# Exponent inflation by measurement delay under universal relaxation

**Claim.** Under the relaxation law below, recovery during a fixed delay after stress raises the apparent time exponent of a degradation shift. The rise lies strictly between zero and the relaxation exponent $b$.

## Premises and conventions

I work with a model transistor under bias-temperature stress. $S$ is the magnitude of its threshold-voltage shift, $t_s$ the stress time, and $t_m$ the delay between the end of stress and the reading. I treat the sweep as one reading at $t_m$. Each stress time belongs to a fresh, identical device stressed without interruption, so no earlier reading disturbs a later one.

1. Without delay, the shift follows a power law,
$$S_0(t_s)=A\left(\frac{t_s}{t_0}\right)^{n},\qquad A>0,\quad n>0,$$
where $t_0$ is a fixed reference time that gives $A$ the unit of a voltage.

2. The whole shift relaxes, and the fraction that remains depends on the two times through their ratio alone. This is what I mean by universal relaxation:
$$S(t_s,t_m)=S_0(t_s)\,r(\xi),\qquad \xi=\frac{t_m}{t_s},\qquad r(\xi)=\frac{1}{1+B\xi^{b}},\qquad B>0,\quad b>0.$$

3. $A$, $n$, $B$ and $b$ do not depend on $t_s$ or $t_m$.

The apparent exponent is the local slope of the delayed data on logarithmic axes, taken at fixed delay:
$$n_{\rm app}=\left.\frac{\partial\ln S}{\partial\ln t_s}\right|_{t_m}.$$

## The local slope

I take the logarithm of premise 2:
$$\ln S=\ln A+n\ln\frac{t_s}{t_0}+\ln r(\xi).$$

The first term is constant and the second contributes $n$. The third depends on $t_s$ through $\ln\xi=\ln t_m-\ln t_s$, whose slope at fixed $t_m$ is
$$\left.\frac{\partial\ln\xi}{\partial\ln t_s}\right|_{t_m}=-1.$$

The chain rule then gives
$$n_{\rm app}=n-\frac{d\ln r}{d\ln\xi}.$$

So far I have used the dependence on $\xi$ but not the form of $r$. Any differentiable $r$ that falls with $\xi$ therefore raises the exponent. The reason is visible in the sign: a longer stress makes the same delay relatively shorter, so a larger fraction of the shift survives until the reading.

Now I insert the form of $r$. With $u=B\xi^{b}$ I have $\ln r=-\ln(1+u)$ and $du/d\ln\xi=bu$, hence
$$\frac{d\ln r}{d\ln\xi}=-\frac{bu}{1+u},$$
and the result is
$$\boxed{\,n_{\rm app}=n+b\,\frac{B\xi^{b}}{1+B\xi^{b}}\,}$$

Since $u/(1+u)=1-r$, I can also write it as
$$n_{\rm app}=n+b\,(1-r).$$
The inflation is the relaxation exponent times the fraction of the shift lost before the reading. The amplitude $A$ has dropped out.

## Bounds and limits

The distances to the two proposed bounds are
$$n_{\rm app}-n=\frac{bu}{1+u},\qquad (n+b)-n_{\rm app}=\frac{b}{1+u}.$$
For $t_m>0$ and finite $t_s$, $u$ is positive and finite. Both distances are then positive, so
$$n<n_{\rm app}<n+b.$$

The bounds are approached in two limits:

- For $u\to0$, the shift tends to $A(t_s/t_0)^n$ and the slope to $n$.
- For $u\to\infty$, the 1 in the denominator drops out. The shift approaches $(A/B)(t_s/t_0)^n(t_s/t_m)^b$, and the slope tends to $n+b$.

If I instead scale the delay with the stress time, so that $\xi$ stays fixed, $r$ is a constant factor. The slope along that path is $n$, although each reading is still reduced by $r$.

## Slope between two readings

The delayed data do not form a straight line on logarithmic axes. From $\partial u/\partial\ln t_s=-bu$ at fixed delay,
$$\left.\frac{\partial n_{\rm app}}{\partial\ln t_s}\right|_{t_m}=\frac{b}{(1+u)^2}\,(-bu)=-\frac{b^{2}u}{(1+u)^{2}}<0.$$
The local exponent falls as stress continues.

For readings at $t_1<t_2$ with the same delay, let $u_i=B(t_m/t_i)^b$. The slope of the line joining them is
$$n_{12}=\frac{\ln S(t_2,t_m)-\ln S(t_1,t_m)}{\ln(t_2/t_1)}
=n+\frac{\ln\left[(1+u_1)/(1+u_2)\right]}{\ln(t_2/t_1)}.$$

This is the average of $n_{\rm app}$ over $\ln t_s$ between the readings. Because $n_{\rm app}$ decreases strictly, $n_{12}$ lies strictly between its values at $t_2$ and $t_1$.

## What the inflated exponent does to a projection

Suppose I extend the local slope at $t_s$ as a straight line on logarithmic axes:
$$S_{\rm line}(t)=S(t_s,t_m)\left(\frac{t}{t_s}\right)^{n_{\rm app}}.$$

I compare it with the undelayed shift $S_0(t)$. Since $S(t_s,t_m)=r\,S_0(t_s)$,
$$\frac{S_{\rm line}(t)}{S_0(t)}=r\left(\frac{t}{t_s}\right)^{b(1-r)}.$$

Here $r$ is held at its value for the reading at $t_s$. The ratio starts at $r<1$ and grows with $t$. It reaches 1 at
$$t_\times=t_s\,r^{-1/[b(1-r)]}.$$
Before $t_\times$ the line understates the undelayed shift; after it, the line overstates it.

Let failure be a shift $K$ times the delayed reading $S(t_s,t_m)$, with $Kr>1$ so that the undelayed shift has not yet reached this level at $t_s$. Setting $S_{\rm line}=K\,S(t_s,t_m)$ gives the projected lifetime
$$t_{\rm line}=t_s\,K^{1/n_{\rm app}}.$$
Setting $S_0=K\,S(t_s,t_m)=Kr\,S_0(t_s)$ gives the undelayed lifetime
$$t_{\rm life}=t_s\,(Kr)^{1/n}.$$

Both curves rise with time. If the failure level lies above their crossing, the line therefore reaches it first, and the projected lifetime is too short.

## Numerical illustration: a sweep after a fixed delay

I take a conventional sweep read 1 s after a stress of 100 s. For the model transistor I use the assumed parameters $n=0.15$, $b=0.2$ and $B=2$. The numbers below belong to this model.

The time ratio is $\xi=0.0100$, which gives
$$u=B\xi^b=0.796,\qquad r=\frac{1}{1+u}=0.557.$$
The delay has removed 44.3 % of the shift. The inflation is
$$b(1-r)=0.0887,$$
and the apparent exponent is
$$n_{\rm app}=0.239.$$
It lies between $n=0.15$ and $n+b=0.350$, as required.

With a second reading after 1000 s of stress and the same delay, the joining line has slope $n_{12}=0.228$. The local exponent at the second reading is 0.217, so the joining slope lies between the two local values.

For the projection from the first reading, the crossing falls at $t_\times=7.40 \times 10^{4}$ s. I set the failure level at $K=10$ times that reading:

| Quantity | Time (s) |
|---|---:|
| Lifetime from the inflated slope, $t_{\rm line}$ | 1.55 × 10⁶ |
| Lifetime of the undelayed power law, $t_{\rm life}$ | 9.35 × 10⁶ |

Both times lie beyond the crossing. The projected lifetime is shorter than the undelayed lifetime by a factor of 6.04, even though the delayed reading itself understates the shift.

The extended line starts below the undelayed shift, crosses it at $t_\times$ and reaches the failure level first, while the delayed shift bends away below the line and approaches the undelayed one. All three are plotted against stress time and divided by the first delayed reading $S(t_s,t_m)$, with $t_s=100$ s, $t_m=1$ s, $n=0.15$, $b=0.2$ and $B=2$ held fixed.

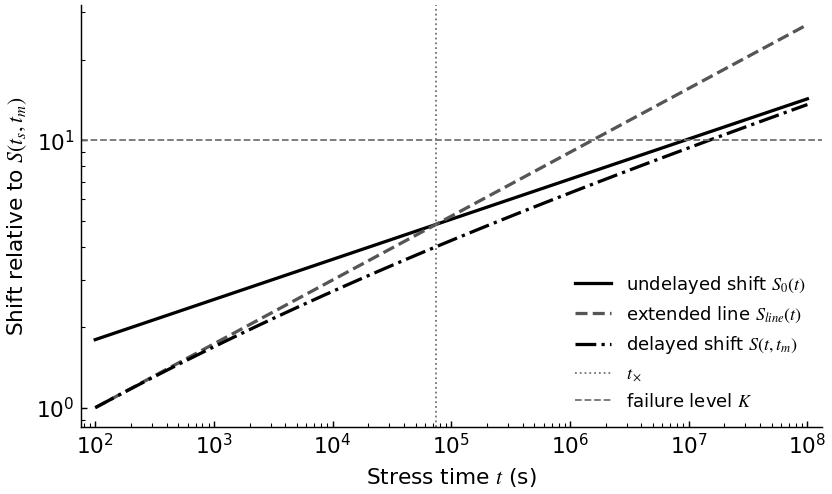

